\section*{The $d$-to-Fermi-level edge and the colour of gold}

\subsection*{1. Premises and conventions}

A flat, filled $d$ level lies below a partly filled conduction band. Light lifts electrons from the level into empty band states. We derive the resulting absorption edge, the peak that it produces in the real part of the dielectric function, and the reflectance.

SI units are used and the electron charge is $-e$. Complex fields vary as $e^{-i\omega t}$, so the relative dielectric function $\varepsilon=\varepsilon_1+i\varepsilon_2$ has $\varepsilon_2>0$ for absorption. The part of $\varepsilon$ due to transitions out of the $d$ level is $\varepsilon^d=\varepsilon_1^d+i\varepsilon_2^d$. The Fermi level $E_F$ is the chemical potential at the temperature $T$. Abbreviate
\begin{equation}
u=\hbar\omega,\qquad \theta=k_BT,\qquad \Delta=E_F-E_d .
\end{equation}

\begin{itemize}
\item[P1.] The electrons are independent and occupy sharp Bloch states of a lattice-periodic Hamiltonian $H_0$ in a volume $V$. $H_0$ may contain relativistic terms. The occupation is $f(E)=1/[e^{(E-E_F)/\theta}+1]$.
\item[P2.] The light field is weak, uniform on the scale of a unit cell and equal to the macroscopic field. The medium is isotropic and nonmagnetic.
\item[P3.] The $d$ states $|j\mathbf k\rangle$ have one energy $E_d$ for all $\mathbf k$ and all sublevels $j$, spin included.
\item[P4.] The conduction states $|c\mathbf k\rangle$, with spin included in $c$, have energies $E_{c\mathbf k}$ between $E_1$ and $E_2$, where $E_d<E_1<E_F<E_2$. With $u_1=E_1-E_d$ and $u_2=E_2-E_d$ this reads $0<u_1<\Delta<u_2$.
\item[P5.] The matrix element of the velocity $v_x=(i/\hbar)[H_0,x]$, summed over sublevels, is the same for every conduction state: $\sum_j|\langle c\mathbf k|v_x|j\mathbf k\rangle|^2=v_0^2$.
\item[P6.] The temperature is low: $\theta\ll u_1$, $\theta\ll\Delta-u_1$ and $\theta\ll u_2-\Delta$.
\end{itemize}

The conduction density of states per unit volume is
\begin{equation}
g_c(E)=\frac1V\sum_{c,\mathbf k}\delta(E-E_{c\mathbf k}). \label{eq:dos}
\end{equation}

\subsection*{2. Absorption from the golden rule}

Take the electric field $F(t)=F_0\cos\omega t$ along $x$. Since $F=-\partial A/\partial t$, the vector potential is $A=-(F_0/\omega)\sin\omega t$. Replace $p_x$ by $p_x+eA$ in $H_0$ and use $\partial H_0/\partial p_x=v_x$. To first order in the field the perturbation is
\begin{equation}
H'=eAv_x=\frac{eF_0}{2i\omega}\,v_x\left(e^{-i\omega t}-e^{i\omega t}\right).
\end{equation}
By P2 it has the periodicity of the lattice, so it conserves $\mathbf k$. The term in $e^{-i\omega t}$ drives absorption. Fermi's golden rule gives the rate from a filled $d$ state to an empty conduction state:
\begin{equation}
W_{jc\mathbf k}=\frac{2\pi}{\hbar}\left(\frac{eF_0}{2\omega}\right)^2|\langle c\mathbf k|v_x|j\mathbf k\rangle|^2\,\delta(E_{c\mathbf k}-E_d-u).
\end{equation}
The term in $e^{i\omega t}$ drives stimulated emission with the same rate. With $f_d=f(E_d)$ and $f_c=f(E_{c\mathbf k})$, the net upward rate carries the weight $f_d(1-f_c)-f_c(1-f_d)=f_d-f_c$. Each net transition takes the energy $\hbar\omega$ from the field, so the power absorbed per unit volume is
\begin{equation}
Q=\frac{\hbar\omega}{V}\sum_{j,c,\mathbf k}W_{jc\mathbf k}\,(f_d-f_c).
\end{equation}
The sum over $j$ gives $v_0^2$ by P5. Because the level is flat, the delta function fixes the final energy at $E_d+u$ for every $\mathbf k$, and $f_c$ leaves the sum as $f(E_d+u)$. What remains is the density of states \eqref{eq:dos}:
\begin{equation}
Q=\frac{\pi e^2v_0^2F_0^2}{2\omega}\,g_c(E_d+u)\,[f(E_d)-f(E_d+u)]. \label{eq:micro}
\end{equation}

The same power follows from the polarisation of these transitions, $P=\varepsilon_0F_0(\varepsilon_1^d\cos\omega t+\varepsilon_2^d\sin\omega t)$. Average $F\,\partial P/\partial t$ over a period. The term in $\sin\omega t\cos\omega t$ drops out and $\cos^2\omega t$ gives $1/2$:
\begin{equation}
Q=\tfrac12\,\varepsilon_0\,\omega\,\varepsilon_2^d\,F_0^2. \label{eq:macro}
\end{equation}
Equate \eqref{eq:micro} and \eqref{eq:macro}:
\begin{equation}
\varepsilon_2^d=\frac{\pi e^2v_0^2}{\varepsilon_0\omega^2}\,g_c(E_d+u)\,[f(E_d)-f(E_d+u)].
\end{equation}

To simplify the bracket, note that $f/(1-f)=e^{-(E-E_F)/\theta}$. The emission weight $f_c(1-f_d)$ is therefore $e^{-u/\theta}$ times the absorption weight $f_d(1-f_c)$, and
\begin{equation}
f(E_d)-f(E_d+u)=[1-f(E_d+u)]\,\frac{1-e^{-u/\theta}}{1+e^{-\Delta/\theta}} .
\end{equation}
Absorption requires $u\ge u_1$. There the last fraction differs from 1 by less than
\begin{equation}
b=e^{-u_1/\theta}+e^{-\Delta/\theta}, \label{eq:bound}
\end{equation}
and $b\ll1$ by P6. Setting the fraction equal to 1 gives
\begin{equation}
\boxed{\;\varepsilon_2^d(\omega)=\frac{\pi e^2v_0^2}{\varepsilon_0\omega^2}\,g_c(E_d+\hbar\omega)\,[1-f(E_d+\hbar\omega)]\;} \label{eq:main}
\end{equation}

\subsection*{3. The edge}

The last factor of \eqref{eq:main} is the probability that the final state is empty:
\begin{equation}
s(u)=1-f(E_d+u)=\frac{1}{1+e^{-(u-\Delta)/\theta}} .
\end{equation}
At $T=0$ it is 0 for $u<\Delta$, where the Pauli principle blocks the transition, and 1 for $u>\Delta$. If $g_c$ is continuous and nonzero at $E_F$, then $\varepsilon_2^d$ jumps at the photon energy and vacuum wavelength
\begin{equation}
\boxed{\;\hbar\omega_0=E_F-E_d,\qquad \lambda_0=\frac{2\pi c}{\omega_0}=\frac{hc}{E_F-E_d}\;} \label{eq:edge}
\end{equation}
The position of the edge depends neither on $v_0$ nor on $g_c(E_F)$; these set its height. For closed forms, add a premise.

\begin{itemize}
\item[P7.] The density of states is constant, $g_c=g$, between $E_1$ and $E_2$.
\end{itemize}

Then $\varepsilon_2^d$ vanishes outside $u_1<u<u_2$, and inside
\begin{equation}
\varepsilon_2^d(u)=\frac{C}{u^2}\,s(u),\qquad C=\frac{\pi e^2\hbar^2v_0^2g}{\varepsilon_0},\qquad B=\frac{C}{\Delta^2}. \label{eq:box}
\end{equation}
$C$ is an energy squared. The pure number $B$ is the height of the jump at $T=0$.

At $T>0$ the product $u^2\varepsilon_2^d$ follows $s(u)$, which passes through $1/2$ at $u=\Delta$. Its slope is
\begin{equation}
s'(u)=\frac1\theta\,K\!\left(\frac{u-\Delta}{\theta}\right),\qquad K(\tau)=\frac{1}{4\cosh^2(\tau/2)} . \label{eq:kernel}
\end{equation}
The kernel $K$ is even, has unit area and decays as $e^{-|\tau|}$. Solving $s=1/10$ and $s=9/10$ gives $u=\Delta\mp\theta\ln9$. Between these points the step has the width
\begin{equation}
w=2k_BT\ln 9 . \label{eq:width}
\end{equation}

\subsection*{4. Real part at zero temperature}

The response $\varepsilon^d$ is linear and causal and vanishes at infinite frequency, so it obeys the Kramers--Kronig relation. With $a$ the photon energy of integration and $\mathcal P$ the principal value,
\begin{equation}
\varepsilon_1^d(u)=\frac2\pi\,\mathcal P\!\int_0^\infty\frac{a\,\varepsilon_2^d(a)}{a^2-u^2}\,da
=\frac{2C}{\pi}\,\mathcal P\!\int_{u_1}^{u_2}\frac{s(a)\,da}{a(a^2-u^2)} . \label{eq:kk}
\end{equation}
The rational factor has an elementary antiderivative:
\begin{equation}
G(a)=\ln\left|1-\frac{u^2}{a^2}\right|,\qquad \frac{dG}{da}=\frac{2u^2}{a(a^2-u^2)} . \label{eq:G}
\end{equation}
Cutting out the interval $(u-\rho,u+\rho)$ around the pole adds the boundary term $G(u-\rho)-G(u+\rho)$. It tends to zero with $\rho$, since the two logarithms diverge alike. So $G$ may be used across the pole.

At $T=0$ the integral runs from $\Delta$ to $u_2$ with $s=1$. For $u\ne\Delta,u_2$,
\begin{equation}
\varepsilon_1^d(u)=\frac{C}{\pi u^2}\left[\ln\left|1-\frac{u^2}{u_2^2}\right|-\ln\left|1-\frac{u^2}{\Delta^2}\right|\right]. \label{eq:zero}
\end{equation}

\emph{Static limit.} Expand both logarithms to first order in $u^2$:
\begin{equation}
\varepsilon_1^d(0)=\frac C\pi\left(\frac1{\Delta^2}-\frac1{u_2^2}\right). \label{eq:static}
\end{equation}
This checks the prefactor $C$. For a transition of energy $a$, the definition of $v_x$ and P5 give a summed squared position matrix element $\hbar^2v_0^2/a^2$. Second-order perturbation theory in a static field then gives the polarisability $2e^2\hbar^2v_0^2/a^3$. Multiply by $g\,da/\varepsilon_0$ and integrate from $\Delta$ to $u_2$: the result is \eqref{eq:static}.

\emph{Near the edge.} As $u\to\Delta$, $|1-u^2/\Delta^2|$ approaches $2|u-\Delta|/\Delta$ and $C/u^2$ approaches $B$. Hence
\begin{equation}
\varepsilon_1^d(u)=\frac B\pi\left[\ln\frac{\Delta}{2|u-\Delta|}+\ln\left(1-\frac{\Delta^2}{u_2^2}\right)\right]+o(1), \label{eq:log}
\end{equation}
where $o(1)$ denotes terms that vanish in the limit taken. An upward step of height $B$ in $\varepsilon_2^d$ thus produces a positive logarithmic peak in $\varepsilon_1^d$, with coefficient $B/\pi$ on both sides of the edge.

\subsection*{5. Thermal rounding of the peak}

At $T>0$ insert \eqref{eq:G} in \eqref{eq:kk} and integrate by parts. The boundary terms at the pole cancel as before, because $s$ is smooth. For $u\ne u_1,u_2$,
\begin{equation}
\varepsilon_1^d(u)=\frac{C}{\pi u^2}\left[s(u_2)G(u_2)-s(u_1)G(u_1)-\int_{u_1}^{u_2}s'(a)\,G(a)\,da\right]. \label{eq:parts}
\end{equation}
The singularity of $G$ is integrable, so no principal value is needed.

Put $u=\Delta+\theta y$ and $a=\Delta+\theta\tau$. Let $\theta\to0$ with $y$, $\Delta$, $u_1$, $u_2$ and $C$ fixed. Then $s(u_2)\to1$ and $s(u_1)\to0$ exponentially, and the limits of $\tau$ go to $\pm\infty$. In the integrand, $s'(a)\,da=K(\tau)\,d\tau$ and
\begin{equation}
G(a)=\ln\frac{|a-u|\,(a+u)}{a^2}=\ln\frac{2\theta}{\Delta}+\ln|\tau-y|+o(1).
\end{equation}
The exponential decay of $K$ allows the limit to be taken under the integral. Replacing $C/u^2$ by $B$ changes the result by terms of order $\theta\ln\theta$, which vanish. Therefore
\begin{equation}
\varepsilon_1^d=\frac B\pi\left[\ln\frac{\Delta}{2\theta}+\ln\left(1-\frac{\Delta^2}{u_2^2}\right)-\Lambda(y)\right]+o(1), \label{eq:scaled}
\end{equation}
with the line-shape function
\begin{equation}
\Lambda(y)=\int_{-\infty}^{\infty}K(\tau)\ln|\tau-y|\,d\tau .
\end{equation}

To evaluate $\Lambda$, first find the Fourier transform of $K$. The substitution $\xi=e^\tau$ turns it into Euler's beta integral:
\begin{equation}
\int_{-\infty}^{\infty}K(\tau)e^{iq\tau}d\tau=\int_0^\infty\frac{\xi^{iq}\,d\xi}{(1+\xi)^2}=\Gamma(1+iq)\Gamma(1-iq)=\frac{\pi q}{\sinh\pi q}.
\end{equation}
Next use the representation $\ln|\eta|=\int_0^\infty(e^{-q}-\cos q\eta)\,dq/q$ with $\eta=\tau-y$. Cut off at any $q\ge1$, this integral is bounded by a constant plus the modulus of $\ln|\eta|$, which is integrable against $K$. The two integrations may therefore be exchanged. Since $K$ is even, the average of $\cos q(\tau-y)$ is $\cos qy$ times the Fourier transform, and
\begin{equation}
\Lambda(y)=\int_0^\infty\left[\frac{e^{-q}}{q}-\frac{\pi\cos qy}{\sinh\pi q}\right]dq . \label{eq:Lq}
\end{equation}
Compare this with Gauss's integral for the digamma function, valid for $\mathrm{Re}\,z>0$:
\begin{equation}
\psi(z)=\int_0^\infty\left[\frac{e^{-\xi}}{\xi}-\frac{e^{-z\xi}}{1-e^{-\xi}}\right]d\xi .
\end{equation}
With $\xi=2\pi q$ and $z=\tfrac12+iy/2\pi$, the real part of its second term becomes the second term of \eqref{eq:Lq}. The first terms differ by the Frullani integral $\int_0^\infty(e^{-q}-e^{-2\pi q})\,dq/q=\ln2\pi$. Thus
\begin{equation}
\Lambda(y)=\ln2\pi+\mathrm{Re}\,\psi\!\left(\frac12+\frac{iy}{2\pi}\right). \label{eq:psi}
\end{equation}

Three consequences follow. First, $\psi(z)$ approaches $\ln z$ for large $|y|$, so $\Lambda$ approaches $\ln|y|$ and \eqref{eq:scaled} returns to \eqref{eq:log}. Second, by \eqref{eq:Lq},
\begin{equation}
\Lambda(y)-\Lambda(0)=\pi\int_0^\infty\frac{1-\cos qy}{\sinh\pi q}\,dq>0\qquad(y\ne0),
\end{equation}
so the limiting line shape has its maximum at $u=\Delta$. Third, $\psi(\tfrac12)=-\gamma-2\ln2$, with $\gamma$ Euler's constant, gives $\Lambda(0)=\ln(\pi/2)-\gamma$. The height of the peak is then
\begin{equation}
\boxed{\;\varepsilon_1^d(\Delta)=\frac B\pi\ln\left[\frac{e^{\gamma}\Delta}{\pi k_BT}\left(1-\frac{\Delta^2}{u_2^2}\right)\right]+o(1)\;} \label{eq:peak}
\end{equation}
Temperature cuts off the divergence. In this limit, halving $T$ raises the peak by $(B/\pi)\ln2$.

\subsection*{6. Reflectance}

The reflectance depends on the whole dielectric function, so one more premise is needed.

\begin{itemize}
\item[P8.] The conduction electrons add a Drude term with plasma energy $u_p$ and damping energy $u_\gamma$. The vacuum and all other transitions give a real constant $\varepsilon_b$. The solid fills a half-space with a flat surface, and light arrives from vacuum at normal incidence.
\end{itemize}
\begin{equation}
\varepsilon(u)=\varepsilon_b-\frac{u_p^2}{u(u+iu_\gamma)}+\varepsilon_1^d(u)+i\varepsilon_2^d(u). \label{eq:total}
\end{equation}

Let $n=n'+in''$ be the root of $n^2=\varepsilon$ with $n',n''\ge0$. Then $|n|^2=|\varepsilon|$ and $n'^2=(|\varepsilon|+\varepsilon_1)/2$. Let $r$ and $r_t$ be the reflected and transmitted electric amplitudes for unit incident amplitude. Continuity of the tangential electric and magnetic fields gives $1+r=r_t$ and $1-r=nr_t$. Eliminate $r_t$:
\begin{equation}
R=|r|^2=\left|\frac{1-n}{1+n}\right|^2=\frac{1+|\varepsilon|-2n'}{1+|\varepsilon|+2n'} . \label{eq:R}
\end{equation}
If $\varepsilon_1<0$ and $\varepsilon_2=0$, then $n'=0$ and $R=1$. Any $\varepsilon_2>0$ makes $n'>0$ and $R<1$. For $\varepsilon_1<0$, to first order in $\varepsilon_2/|\varepsilon_1|$, one has $n'=\varepsilon_2/(2\sqrt{|\varepsilon_1|})$ and
\begin{equation}
1-R=\frac{2\varepsilon_2}{\sqrt{|\varepsilon_1|}\,(1+|\varepsilon_1|)} . \label{eq:loss}
\end{equation}
So at $T=0$ and $u_\gamma=0$ the solid reflects totally at those $\lambda>\lambda_0$ where $\varepsilon_1<0$, and it absorbs for $hc/u_2<\lambda<\lambda_0$. With damping, the peak in $\varepsilon_1^d$ also acts below the edge. It is positive, so it reduces the modulus of a negative $\varepsilon_1$, and by \eqref{eq:loss} it raises the loss caused by a given $\varepsilon_2$.

\subsection*{7. Level shifts and range of validity}

Let a term of $H_0$ shift the conduction band rigidly by $\delta_c$ and the $d$ level by $\delta_d$, with P4 and P6 still satisfied. At a fixed number of conduction electrons, $E_F$ moves with the band. By \eqref{eq:edge},
\begin{equation}
\Delta\to\Delta+\delta_c-\delta_d,\qquad \lambda_0\to\frac{hc}{\Delta+\delta_c-\delta_d} . \label{eq:shift}
\end{equation}
A relativistic term that lowers the conduction band and raises the $d$ level, $\delta_c<0<\delta_d$, therefore moves the edge to longer wavelength. The two shifts add in their effect.

Equations \eqref{eq:main} and \eqref{eq:edge} rest on P1--P6. The closed forms \eqref{eq:box}, \eqref{eq:zero} and \eqref{eq:parts} need P7 as well, and \eqref{eq:scaled} and \eqref{eq:peak} are their low-temperature limits. The reflectance needs P8.

\subsection*{8. Numerical illustration: a model of gold}

All material parameters below are assumed, and the results are those of the model.

\begin{itemize}
\item Edge: $\Delta=2.4$ eV.
\item Band limits: $E_F-E_1=2$ eV and $E_2-E_F=6$ eV, so that $u_1=0.40$ eV and $u_2=8.4$ eV.
\item Strength: $g=20\ \mathrm{eV^{-1}\,nm^{-3}}$ and $v_0=3 \times 10^{5}$ m/s.
\item Remaining response: $u_p=9$ eV, $u_\gamma=0.07$ eV and $\varepsilon_b=6$.
\end{itemize}

Take $T=300$ K, so that $\theta=25.9$ meV. The bound \eqref{eq:bound} is $b=1.9 \times 10^{-7}$.

\emph{Edge.} Equation \eqref{eq:edge} gives $\lambda_0=517$ nm. By \eqref{eq:width} the step is $w=114$ meV wide: $s$ rises from $1/10$ at $529$ nm to $9/10$ at $505$ nm. Equation \eqref{eq:box} gives $C=44.3\ \mathrm{eV^2}$ and the step height $B=7.70$.

\emph{Peak.} The static value \eqref{eq:static} is $2.25$. At the edge, the limiting form \eqref{eq:peak} gives $\varepsilon_1^d=9.5010$, and numerical integration of \eqref{eq:parts} gives $9.5002$.

\emph{Colour.} Sample the spectrum at $650$, $550$ and $450$ nm, named red, green and blue. As a convention, call a reflector white if $R>4/5$ at all three. Call it yellow if $R>4/5$ at red and green and $R<1/2$ at blue.

For comparison, lower the $d$ level by an assumed $1.2$ eV and keep the band, $v_0$ and the parameters of P8 fixed. By \eqref{eq:shift} this undoes a shift $\delta_d-\delta_c$ of that size, and it puts the edge at $344$ nm. Call the resulting reflectance $R_{\mathrm{low}}$. Equations \eqref{eq:box}, \eqref{eq:parts}, \eqref{eq:total} and \eqref{eq:R} give the table; all columns but the last belong to $\Delta=2.4$ eV.

\begin{center}
\begin{tabular}{cccccccc}
\hline
$\lambda$ (nm) & $u$ (eV) & $\varepsilon_1^d$ & $\varepsilon_2^d$ & $\varepsilon_1$ & $\varepsilon_2$ & $R$ & $R_{\mathrm{low}}$\\
\hline
$650$ & $1.91$ & $3.68$ & $0$ & $-12.55$ & $0.82$ & $0.97$ & $0.97$\\
$550$ & $2.25$ & $5.91$ & $0.03$ & $-4.01$ & $0.53$ & $0.90$ & $0.97$\\
$450$ & $2.76$ & $1.93$ & $5.84$ & $-2.73$ & $6.11$ & $0.46$ & $0.93$\\
\hline
\end{tabular}
\end{center}

The real part $\varepsilon_1$ is negative at all three wavelengths. The edge lies between green and blue; from one to the other $\varepsilon_2$ grows by a factor of $11.6$ and $R$ falls from $0.90$ to $0.46$. With the $d$ level lowered, the edge lies at a shorter wavelength than blue and the model is white. With $E_F-E_d=2.4$ eV it is yellow.

The wavelength runs across the visible range in the plot of the reflectance at $T=300$ K, for $\Delta=2.4$ eV and for the $d$ level lowered by 1.2 eV. The curves use \eqref{eq:psi} for the singular part $\ln|a-u|$ of $G$ in \eqref{eq:parts} and take its smooth part at $a=\Delta$; the points are the tabulated values of $R$. The model of gold reflects strongly in the red and green and loses its reflectance steeply near $\lambda_0=517$ nm, while $R_{\mathrm{low}}$ stays high through the blue.

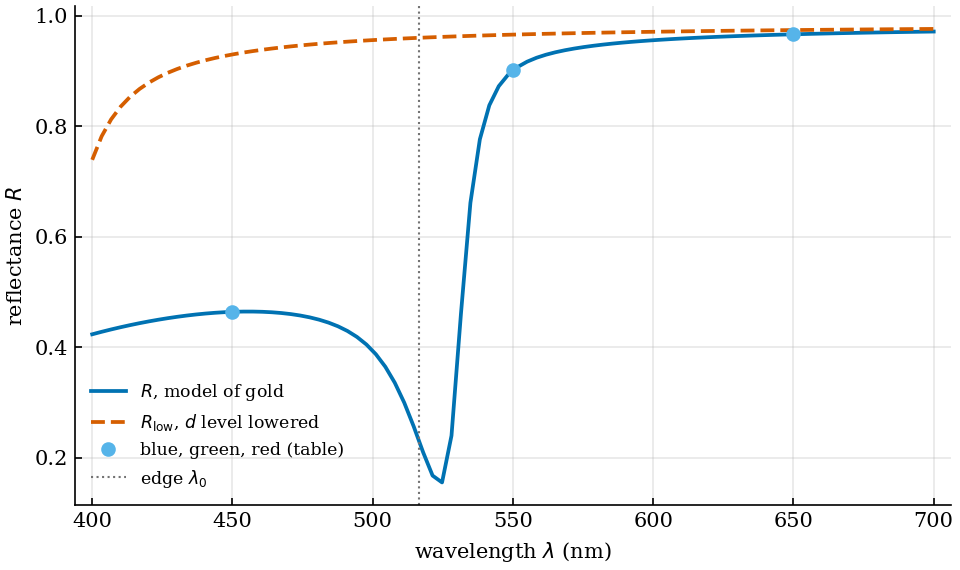

